# Prereaction loss in the hot sublayer above a GaN wafer

**Problem (20 marks).** The adduct TMGa:NH₃ diffuses through a stagnant gas layer, $0<z<\delta$, to a GaN wafer at $z=0$. On the way it can be lost by

$$(\mathrm{CH_3})_3\mathrm{Ga{:}NH_3}\rightarrow(\mathrm{CH_3})_2\mathrm{GaNH_2}+\mathrm{CH_4}.$$

Model premises:

- The adduct carries all the precursor gallium, and the elimination product does not contribute to growth.
- The wafer absorbs perfectly, $c(0)=0$, and the layer edge is held at $c(\delta)=c_0$.
- Transport is steady Fickian diffusion with uniform $D$.
- The temperature is $T=T_s-gz$, with $g>0$ and $g\delta<T_s$.
- The loss rate per volume is $k(T)\,c$, with $k\propto e^{-E/RT}$ and $E$ a molar energy. Write $k_s=k(T_s)$.

Flux is counted positive towards the wafer, $J=D\,dc/dz$. The fractional growth loss is $\phi=1-J_w/J_0$, where $J_w$ is the flux at the wafer and $J_0=Dc_0/\delta$ is its value without reaction.

Find the smallest model that yields the weak-loss law, solve it, and compare it with the continuous layer.

Data: $T_s=$ 1300 K, $g=$ 90 K/mm, $\delta=$ 10 mm. Assumed model parameters: $E=$ 200 kJ/mol, $k_s=$ 100 s⁻¹, $D=$ 20 cm²/s.

## (a) Thickness of the hot sublayer (4 marks)

Define

$$L=\frac{RT_s^2}{Eg},\qquad \varepsilon=\frac{RT_s}{E},\qquad \lambda=\frac{L}{\delta},\qquad \eta=\frac{k_sL^2}{D}.$$

Since $gL/T_s=\varepsilon$, the Arrhenius factor becomes, with $u=z/L$,

$$\frac{k}{k_s}=\exp\!\left(-\frac{u}{1-\varepsilon u}\right).$$

For $\varepsilon\to0$ at fixed $u$ this is $e^{-z/L}$. Because $\lambda=\varepsilon T_s/(g\delta)>\varepsilon$, the condition $L\ll\delta$ also implies $RT_s\ll E$.

The data give $L=$ 0.781 mm, $\lambda=$ 0.0781, $\varepsilon=$ 0.0540 and $\eta=$ 0.0305. The layer edge is at 400 K.

## (b) The smallest model: one reacting plane (6 marks)

The exponential profile has two moments over $0<z<\infty$:

$$\int_0^\infty k_se^{-z/L}\,dz=k_sL,\qquad \int_0^\infty z\,k_se^{-z/L}\,dz=k_sL^2.$$

Their ratio is the mean reaction-coefficient height, $L$. Replace the profile by one plane at $z=L<\delta$ that consumes $k_sL\,c_1$ per area and time, where $c_1$ is the concentration there. Without a plane there is no loss, so one is the smallest number.

Between the plane and the boundaries the concentration is linear. Flux balance at the plane reads

$$\frac{D(c_0-c_1)}{\delta-L}=\frac{Dc_1}{L}+k_sLc_1 .$$

Solving for $c_1$ and using $J_w=Dc_1/L$,

$$\frac{J_w}{J_0}=\frac{1}{1+\eta(1-\lambda)},\qquad
\boxed{\phi_{\rm plane}=\frac{\eta(1-\lambda)}{1+\eta(1-\lambda)}}.$$

For $\eta\to0$ and $\lambda\to0$, $\phi_{\rm plane}/\eta\to1$, which is the hot-sublayer law

$$\boxed{\phi\simeq\frac{k(T_s)L^2}{D}}.$$

One factor $L$ comes from the sublayer thickness. The other comes from the unperturbed concentration at its mean height, $c_0L/\delta$.

## (c) The general statement (5 marks)

In the continuous layer $Dc''=kc$. Multiply by $1-z/\delta$ and integrate by parts over the layer:

$$\phi=\frac{\delta}{Dc_0}\int_0^\delta\left(1-\frac z\delta\right)k\,c\,dz .$$

To first order in $k$, insert the unperturbed profile $c=c_0z/\delta$:

$$\phi_1=\frac1D\int_0^\delta z\left(1-\frac z\delta\right)k\,dz .$$

For $k=k_se^{-z/L}$ the integral gives

$$\phi_1=\eta\left[1-2\lambda+(1+2\lambda)e^{-1/\lambda}\right].$$

For the Arrhenius profile, expand $k/k_s=e^{-u}(1-\varepsilon u^2+\dots)$. With $\int_0^\infty u^ne^{-u}du=n!$,

$$\phi_1=\eta\,(1-2\lambda-6\varepsilon+\dots),$$

where the dots stand for terms of second order in $\lambda$ and $\varepsilon$ and for exponentially small ones. Both forms tend to $\eta$ for $L\ll\delta$, in agreement with the plane.

**The law is also an upper bound.** A negative interior minimum of $c$ would need $c''\ge0$, but there $c''=kc/D<0$. Hence $c\ge0$, so $c''\ge0$ and $c$ lies on or below the chord $c_0z/\delta$. This gives $\phi\le\phi_1$. Since also $k\le k_se^{-z/L}$ and $1-z/\delta\le1$, it follows that $\phi<\eta$ under the stated premises, whatever the strength of the reaction.

## (d) Closed solution for the exponential profile (3 marks)

With $s=2\sqrt\eta\,e^{-z/2L}$, the equation $Dc''=k_se^{-z/L}c$ has the solutions $I_0(s)$ and $K_0(s)$, the modified Bessel functions. Let $s_0=2\sqrt\eta$ and $s_\delta=s_0e^{-1/(2\lambda)}$. The boundary conditions and the Wronskian $I_0K_1+K_0I_1=1/s$ give

$$\frac{J_w}{J_0}=\frac{1}{2\lambda\left[I_0(s_0)K_0(s_\delta)-K_0(s_0)I_0(s_\delta)\right]} .$$

For $\lambda\to0$ at fixed $\eta$, $K_0(s_\delta)=1/(2\lambda)+O(1)$, so

$$\frac{J_w}{J_0}\to\frac1{I_0(2\sqrt\eta)}=\frac{1}{1+\eta+\eta^2/4+\dots}.$$

The plane gives $1/(1+\eta)$ in the same limit. The losses are therefore $\eta-\tfrac34\eta^2+\dots$ and $\eta-\eta^2+\dots$: they share the first-order term and differ from the second order on.

## (e) Numerical comparison (2 marks)

| Description | Fractional loss |
|---|---|
| Hot-sublayer law, $\eta$ | 0.0305 |
| One reacting plane | 0.0273 |
| Exponential profile, first order in $k$ | 0.0257 |
| Exponential profile, Bessel solution | 0.0252 |
| Arrhenius profile, first order in $k$ | 0.0202 |

The plane's loss lies below $\eta$ through the factor $1-\lambda$ and the denominator. The continuous exponential profile has $1-2\lambda$ instead, because its second moment is $2k_sL^3$ while that of the plane is $k_sL^3$.

The losses of the plane and of the continuous exponential profile stay close together, while both bend away below the straight line of the hot-sublayer law as the reaction becomes stronger. The plane's loss is slightly the larger of the two for weak reaction and the smaller at the upper end of the range. Plotted is the fractional loss against $k_s$, with $L=$ 0.781 mm, $\delta=$ 10 mm and $D=$ 20 cm²/s held fixed.

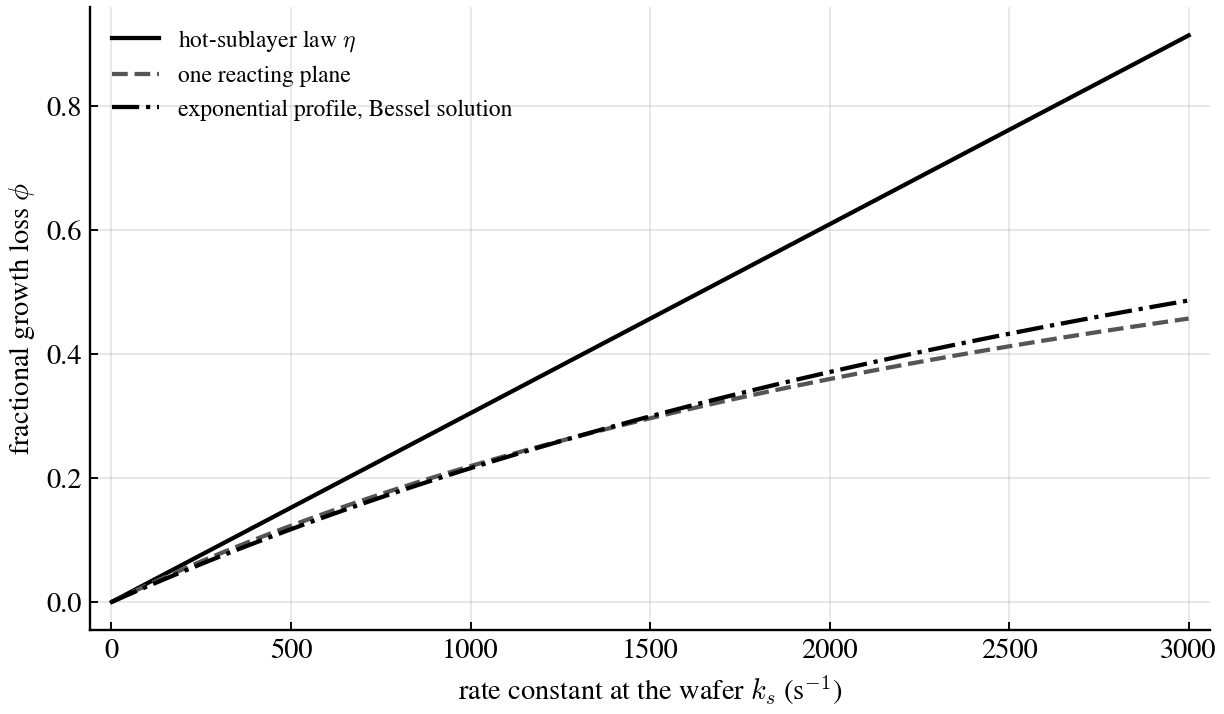

The Arrhenius result is 0.663 times $\eta$. It is evaluated from the full integral for $\phi_1$. In the expansion of part (c), the leading term of the reduction due to the finite layer thickness is $2\lambda$, and that due to the faster fall of $k$ away from the wafer is $6\varepsilon$. These numbers belong to the model with its assumed $E$, $k_s$ and $D$.

If $\delta$ is halved at fixed wafer and edge temperatures, $g$ doubles and $L$ halves. Then $\lambda$ and $\varepsilon$ are unchanged, and with $k_s$ and $D$ fixed both $\eta$ and the first-order loss $\phi_1$ fall to one quarter.